# Distributed base impedance: what changes when the device changes

**Question.** A silicon bipolar transistor has an emitter stripe 1 µm wide, one base contact along one long edge, and a signal at 10 GHz. How do the input resistance of the base region and the driven part of the emitter respond when one of these is changed: frequency, emitter width, base sheet resistance, collector current density, or number of base contacts?

## Model and conventions

The coordinate $x$ runs under the emitter from the contact edge, $x=0$, to the far edge, $x=W$. The stripe length is $L$. Phasors vary as $e^{j\omega t}$, and square roots have positive real part. Emitter and collector are at ac ground. The model sets the collector-junction admittance and the emitter series resistance to zero. The impedance is taken at $x=0$, so contact and external base resistance are excluded.

The base has sheet resistance $R_s$. The emitter junction has admittance $y=g_\pi+j\omega c$ per area. The collector current and the stored charge follow the local junction voltage without delay, which gives

$$g_\pi=\frac{J}{\beta V_T},\qquad c=\frac{\varepsilon_r\varepsilon_0}{d}+\frac{J\tau}{V_T},\qquad V_T=\frac{k_BT}{q}.$$

Here $J$ is the collector current density at the contact edge, $\beta$ the dc current gain, $\tau$ the transit time and $d$ the depletion width.

The reference state is at 300 K. Its assumed parameters are:

- $L$ = 10 µm and $R_s$ = 10000 Ω per square
- $J$ = 0.1 mA/µm², $\beta$ = 200 and $\tau$ = 5 ps
- $d$ = 25 nm

The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The resulting capacitance is 23.5 fF/µm². All impedances below belong to this model.

The dc bias is treated as uniform. The dc base current density is nowhere above $J/\beta$, so the lateral dc voltage drop is at most $R_sJW^2/(2\beta)$ = 2.50 mV. This is below a tenth of $V_T$ = 25.9 mV. None of the changes below raises this bound.

## The result we use

Let $I(x)$ be the lateral signal current flowing away from the contact. Ohm's law and current conservation give

$$\frac{dV}{dx}=-\frac{R_s}{L}I,\qquad \frac{dI}{dx}=-yLV.$$

Hence $V''=\gamma^2V$ with $\gamma=\sqrt{R_sy}$. No lateral current leaves at $x=W$, so

$$V(x)=V_0\frac{\cosh\gamma(W-x)}{\cosh\gamma W},\qquad
Z_{in}=\frac{V_0}{I(0)}=\frac{R_s}{\gamma L}\coth\gamma W.$$

Two limits guide the predictions.

**Lumped limit, $|\gamma W|\ll1$.** From $\coth z= 1/z+z/3+\dots$,

$$Z_{in}\simeq\frac{1}{yWL}+\frac{R_sW}{3L}.$$

The third has a simple origin. Uniform junction current makes $I(x)=I(0)(1-x/W)$, and the mean of $(1-x/W)^2$, which weights the lateral dissipation, is $1/3$.

**Edge limit, $\mathrm{Re}\,\gamma W\gg1$.** Here $\coth\gamma W\to1$, and $Z_{in}\to\sqrt{R_s/y}\,/L$. The width $W$ has dropped out. For a capacitive junction, $g_\pi\ll\omega c$, the real part is

$$R_{edge}=\frac1L\sqrt{\frac{R_s}{2\omega c}}.$$

To describe the driven part, define $w$ as the width of a uniformly driven strip that would draw the same magnitude of input current:

$$|I(0)|=|y|Lw|V_0|,\qquad w=\left|\frac{\tanh\gamma W}{\gamma}\right|.$$

It tends to $W$ in the lumped limit and to $1/|\gamma|$ in the edge limit.

## A ceiling on the resistance

Write $R=\mathrm{Re}\,Z_{in}$ and $(\gamma W)^2=p+j\theta$, with $p=R_sg_\pi W^2$ and $\theta=\omega R_scW^2$. The partial-fraction expansion $\coth z/z=\sum_{n=-\infty}^{\infty}1/(z^2+n^2\pi^2)$ gives

$$R=\frac{R_sW}{L}\left[\frac{p}{p^2+\theta^2}+2\sum_{n=1}^{\infty}\frac{a_n}{a_n^2+\theta^2}\right],\qquad a_n=p+n^2\pi^2.$$

Two facts follow for positive $g_\pi$ and $c$:

1. Each term falls as $\theta$ rises. Lower frequency therefore means higher $R$.
2. Each term of the sum is below $1/(n^2\pi^2)$, and $2\sum 1/(n^2\pi^2)=1/3$. Therefore
$$R<R_{max}=\frac{R_sW}{3L}+\mathrm{Re}\frac{1}{yWL}.$$

The two-term lumped formula is thus a ceiling on $R$ at any frequency, even where it is a poor estimate.

## Where the reference device sits

The reference value is $|\gamma W|$ = 3.84, with $1/|\gamma|$ = 0.260 µm. The full formula gives $R$ = 187 Ω. The edge formula gives 184 Ω, and the lumped formula gives 334 Ω. The device is therefore on the edge side, and the edge formula is the first tool for prediction.

## Predict first

Each change starts again from the reference state, with all other parameters fixed.

**A. Frequency halved, to 5 GHz.** The junction draws less current per area, so the signal reaches farther under the emitter. Current travels through more base, and $R$ rises. The edge formula scales as $\omega^{-1/2}$: predicted factor 1.41.

**B. Frequency lowered to 1 GHz.** The sign is the same. The edge formula would give a factor 3.16, but the ceiling permits at most 2.24. The driven strip is running out of emitter, so the edge scaling cannot continue. The ceiling contains 87.3 Ω from the junction term $\mathrm{Re}\,[1/(yWL)]$, with the rest coming from lateral resistance.

**C. Emitter width halved, to 0.5 µm.** The lumped lateral term would halve, whereas the edge formula predicts no change. The ceiling decides the sign: for the narrow emitter it is 168 Ω, which is below the reference $R$. Hence $R$ must fall, to at most 0.899 of its old value.

**D. Sheet resistance halved, to 5000 Ω per square.** Each micrometre of base now resists half as much, but the signal penetrates farther and uses more micrometres. The two effects oppose each other. The edge formula scales as $R_s^{1/2}$: predicted factor 0.707, a weaker fall than one half.

**E. Collector current density halved, to 0.05 mA/µm².** The diffusion capacitance halves, while the depletion capacitance stays because $d$ is held fixed. The total capacitance falls to 0.588 of its old value. Deeper penetration raises $R$ by the predicted factor $\sqrt{c_{old}/c_{new}}$ = 1.30.

**F. Second base contact on the opposite edge, driven in phase.** By symmetry no lateral current crosses the middle. The device is two lines of width $W/2$ in parallel:

$$Z_{in}^{(2)}=\frac{R_s}{2\gamma L}\coth\frac{\gamma W}{2}.$$

This is half the impedance found in change C. The factor is therefore at most 0.449. The lumped lateral term alone would change from $R_sW/(3L)$ to $R_sW/(12L)$, a factor $1/4$; two isolated edges would give $1/2$.

## Then calculate

The full $\coth$ formula gives the table below. The length $\ell$ runs from a contact to the nearest plane without lateral current: $\ell=W/2$ for two contacts, and $\ell=W$ otherwise. For two contacts, $w$ is the sum over both halves.

| Change | $\lvert\gamma\ell\rvert$ | Predicted factor on $R$ | Calculated factor | $R$ (Ω) | $w$ (µm) |
|---|---|---|---|---|---|
| Reference | 3.84 | 1 | 1 | 187 | 0.259 |
| A: frequency halved | 2.72 | 1.41 | 1.39 | 261 | 0.380 |
| B: 1 GHz | 1.22 | below 2.24 | 2.20 | 412 | 0.830 |
| C: width halved | 1.92 | below 0.899 | 0.829 | 155 | 0.293 |
| D: sheet resistance halved | 2.72 | 0.707 | 0.694 | 130 | 0.380 |
| E: current density halved | 2.95 | 1.30 | 1.30 | 243 | 0.345 |
| F: two contacts | 1.92 | below 0.449 | 0.415 | 77.7 | 0.585 |

The predicted signs hold in all six cases. For A, D and E the edge scaling agrees with the full formula within three percent. For B the ceiling is itself within three percent of the calculated resistance, so the device has reached the lumped side.

Frequency is varied in the plot of $R$, with one base contact and $W$ = 1 µm, $R_s$ = 10000 Ω per square and $J$ = 0.1 mA/µm² held fixed, as are the other reference parameters. The full formula follows the edge formula at high frequency and approaches the ceiling at low frequency. Between the two marked frequencies the edge formula crosses the ceiling, and below that crossing it overestimates $R$.

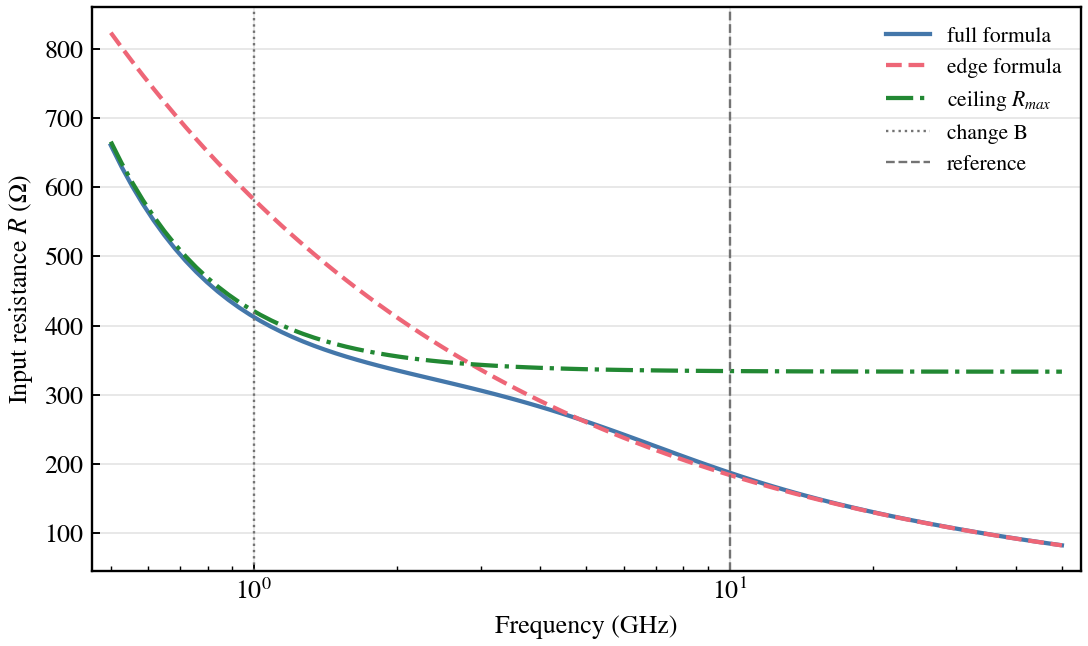

Change C has a twist: $w$ rises although the emitter is narrower. Moving the far edge changes the whole profile $V(x)$. In $w=|\tanh\gamma W|/|\gamma|$ the denominator stays the same, while $|\tanh\gamma W|$ rises from 0.995 to 1.12.

## A response that is zero

The signal collector current is the local transconductance $J/V_T$ times the voltage, integrated over the emitter:

$$i_c=\frac{J}{V_T}L\int_0^WV\,dx=\frac{J}{V_T}LV_0\frac{\tanh\gamma W}{\gamma}.$$

The base current is $i_b=yLV_0\tanh(\gamma W)/\gamma$. Their ratio is

$$\frac{i_c}{i_b}=\frac{J}{V_Ty}.$$

Its magnitude in the reference state is 2.62. Neither $R_s$ nor $W$ appears, so changes C and D leave this current gain untouched. So does F, because both currents are sums over two identical halves. Crowding reduces the collector and base signal currents by the same factor at a fixed edge voltage. It shows up in the input impedance and in the transconductance seen from the base edge, while the ac-grounded current gain of this model does not reveal it.

## Procedure for a new change

1. Compute $|\gamma\ell|$ before and after the change.
2. On the edge side, scale $R$ as $\mathrm{Re}\sqrt{R_s/y}\,/L$ for each contacted edge. If $g_\pi\ll\omega c$ before and after the change, this scaling becomes $\sqrt{R_s/(\omega c)}\,/L$.
3. Compare the prediction with $R_{max}$. If it lies above the ceiling, edge scaling has been carried too far.
4. Between the limits, evaluate the full $\coth$ formula.